# How the DNQ quantum yield responds to loading, wavelength, photoproduct and film thickness

The quantum yield $\Phi$ of diazonaphthoquinone (DNQ) photolysis is the number of DNQ molecules lost per photon absorbed by DNQ. Photons absorbed by the resin are not counted. For a transparent photoproduct and a known wavelength, the Dill parameters $A$ and $C$, together with the initial DNQ number density $n_0$, determine it.

## The result

Let $M$ be the fraction of DNQ that remains, $I$ the local irradiance inside the film and $\lambda$ the vacuum wavelength. All absorption coefficients are Napierian: light falls as $e^{-\alpha z}$ with depth $z$. The premises are:

- DNQ is lost by one-photon photolysis alone, with a constant $\Phi$.
- Each lost DNQ molecule leaves one photoproduct molecule.
- The light is a single downward beam without reflections.

With cross sections $\sigma$ for DNQ and $\sigma_p$ for the photoproduct, and a resin contribution $\alpha_r$, the absorption coefficient is

$$\alpha = n_0\sigma M + n_0\sigma_p(1-M) + \alpha_r = AM + B,$$

so that $A = n_0(\sigma-\sigma_p)$ and $B = n_0\sigma_p+\alpha_r$. For a transparent photoproduct, $\sigma_p=0$ and $A=n_0\sigma$.

DNQ absorbs $n_0 M\sigma I\lambda/(hc)$ photons per volume and time. A fraction $\Phi$ of these events removes a molecule:

$$\frac{\partial M}{\partial t} = -\Phi\,\frac{\sigma\lambda}{hc}\,I M \equiv -C I M, \qquad C=\frac{\Phi\sigma\lambda}{hc}.$$

Substituting $\sigma=A/n_0$ for a transparent photoproduct gives

$$\boxed{\Phi=\frac{C\,n_0\,hc}{A\,\lambda}}$$

A photon count confirms it. With the local dose $D=\int I\,dt$, the rate law gives $M=e^{-CD}$. Complete bleaching removes $n_0$ molecules per volume and costs

$$\int_0^\infty A e^{-CD}\frac{\lambda}{hc}\,dD=\frac{A\lambda}{C\,hc}$$

photons absorbed by DNQ per volume. The ratio of the two is the boxed result.

## The question

A model thick plating resist with low DNQ loading is exposed at 365 nm. Its film thickness is $d=$ 20 µm and its photoproduct is transparent. The assumed parameters are:

- $n_0=$ 5 × 10¹⁹ cm⁻³
- $A=$ 0.15 µm⁻¹
- $B=$ 0.01 µm⁻¹
- $C=$ 0.014 cm²/mJ

The boxed result gives $\Phi=$ 0.254 for this model.

Each of the following changes starts from this base case. Which way does the stated quantity move, and by how much?

1. The DNQ loading is halved. What happens to $A$, $C$ and $\Phi$?
2. The wavelength becomes 405 nm, with $A$ and $\Phi$ held fixed. What happens to $C$?
3. The photoproduct absorbs, with an assumed $\sigma_p/\sigma=$ 0.1, while $\sigma$ and $\Phi$ stay fixed. What does the boxed formula now return?
4. The thickness is doubled, and $C$ is estimated from the initial fractional loss rate of DNQ averaged over depth, as if the whole film received the irradiance $I_0$ just below its top surface. What happens to the estimated yield?
5. The loading is halved at the original thickness, with the estimate of change 4. What happens to the estimated yield?

## Change 1: half the loading

**Reasoning.** Halving the loading removes half the absorbers but leaves each remaining molecule as it was. With $\sigma$ and $\Phi$ fixed, $A$ must halve. $C$ describes the fate of one molecule at a given local irradiance, so it stays put. In the boxed result the halved $n_0$ and the halved $A$ cancel, and $\Phi$ does not move.

**Calculation.** The new values are $n_0=$ 2.50 × 10¹⁹ cm⁻³ and $A=$ 0.0750 µm⁻¹. With the unchanged $C$ they give $\Phi=$ 0.254.

If the old $n_0$ is left in the formula beside the new $A$, the result is 0.508, twice the true yield. The density and $A$ must therefore belong to the same formulation.

## Change 2: a longer wavelength

**Reasoning.** A photon of longer wavelength carries less energy, so each millijoule delivers more photons. At fixed $A$ and $n_0$, the cross section is fixed too. More photons per energy then mean more DNQ lost per energy: $C$ rises in proportion to $\lambda$.

**Calculation.** Solving the boxed result for $C$ gives

$$C=\frac{\Phi A\lambda}{n_0hc}.$$

At 405 nm this is 0.0155 cm²/mJ, an increase of 11.0 %.

## Change 3: an absorbing photoproduct

**Reasoning.** $A$ measures the absorption that disappears on bleaching. An absorbing product retains part of it, so $A$ falls. $C$ contains the cross section of DNQ alone and stays fixed. The boxed formula divides by an $A$ that is now too small and returns too large a yield.

**Calculation.** With $A=n_0(\sigma-\sigma_p)$,

$$\frac{\Phi_{\text{formula}}}{\Phi}=\frac{\sigma}{\sigma-\sigma_p}=\frac{1}{1-\sigma_p/\sigma}.$$

$A$ falls to 0.135 µm⁻¹ and the formula returns 0.282, which is 11.1 % above the true yield. Replacing $A$ by $A+n_0\sigma_p=n_0\sigma$ restores the correct value.

## Change 4: twice the thickness

**Reasoning.** $\Phi$ and the local $C$ contain no thickness, so neither moves. The estimate does. The upper half of the doubled film receives the same light as the original film. The lower half receives the same profile, weakened by the factor $e^{-\tau}$, where $\tau=(A+B)d$ belongs to the original film. The average over both halves changes by the factor $(1+e^{-\tau})/2$. The estimated yield falls, but it keeps more than half its former value.

**Calculation.** At the start of exposure $M=1$ throughout, and $I=I_0e^{-(A+B)z}$. Averaging the fractional loss rate over depth gives

$$C_{\text{est}}=C\,g(\tau),\qquad g(\tau)=\frac1d\int_0^d e^{-(A+B)z}\,dz=\frac{1-e^{-\tau}}{\tau}.$$

The original film has $\tau=$ 3.20 and an estimated yield $\Phi g(\tau)=$ 0.0761. Doubling the thickness lowers the estimate to 0.0396, a factor of 0.520. Dividing each estimate by its own $g$ recovers $\Phi=$ 0.254.

## Change 5: half the loading in the thick film

**Reasoning.** Change 1 left $\Phi$ unmoved. Here the lower loading also lets more light reach the depth of the film, so the averaged fractional loss rate rises, and with it the estimated yield. This holds when the new $n_0$ and $A$ are both used.

The rise is less than twofold. Halving the whole of $\tau$ would raise $g$ by $2/(1+e^{-\tau/2})$, which is below 2. Halving the loading leaves $B$ in place and so lowers $\tau$ by less than half.

**Calculation.** The optical depth becomes $(A/2+B)d=$ 1.70. The estimated yield rises from 0.0761 to 0.122, a factor of 1.60. The true yield is the same in both films.

How far does the estimated yield fall below the true one as the film gets thicker? The plot shows the estimate against $d$ for the base loading and for half of it, with $\lambda=$ 365 nm, $B=$ 0.01 µm⁻¹ and local $C=$ 0.014 cm²/mJ held fixed. Both curves start near the true $\Phi$ in thin films and fall with thickness, and the curve for half the loading stays above the other.

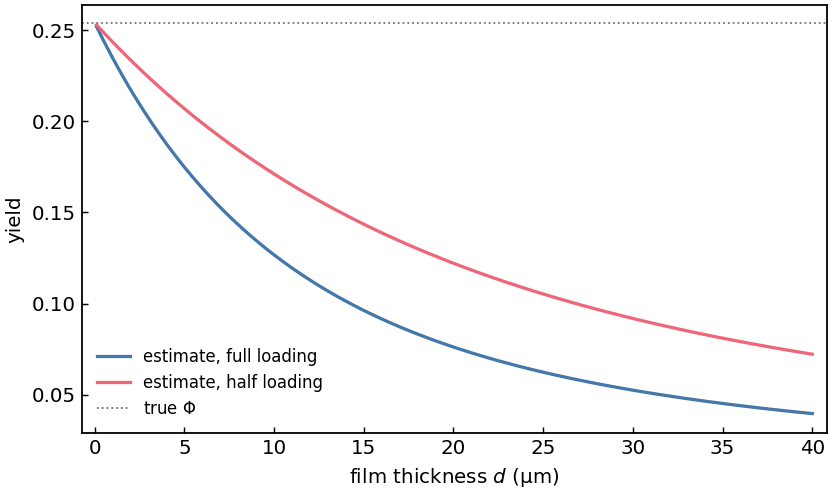

## The responses side by side

| Case | $A$ (µm⁻¹) | $C$ used (cm²/mJ) | Yield returned | True $\Phi$ |
|---|---|---|---|---|
| Base, local $C$ | 0.15 | 0.014 | 0.254 | 0.254 |
| 1. Half loading | 0.0750 | 0.014 | 0.254 | 0.254 |
| 2. Longer wavelength | 0.15 | 0.0155 | 0.254 | 0.254 |
| 3. Absorbing product | 0.135 | 0.014 | 0.282 | 0.254 |
| Base, depth-averaged $C$ | 0.15 | 0.00420 | 0.0761 | 0.254 |
| 4. Double thickness, depth-averaged $C$ | 0.15 | 0.00218 | 0.0396 | 0.254 |
| 5. Half loading, depth-averaged $C$ | 0.0750 | 0.00673 | 0.122 | 0.254 |

The true yield is the same in every row. Where the returned yield differs from it, either $A$ includes a loss of contrast from the photoproduct, or $C$ includes the attenuation of light in the film.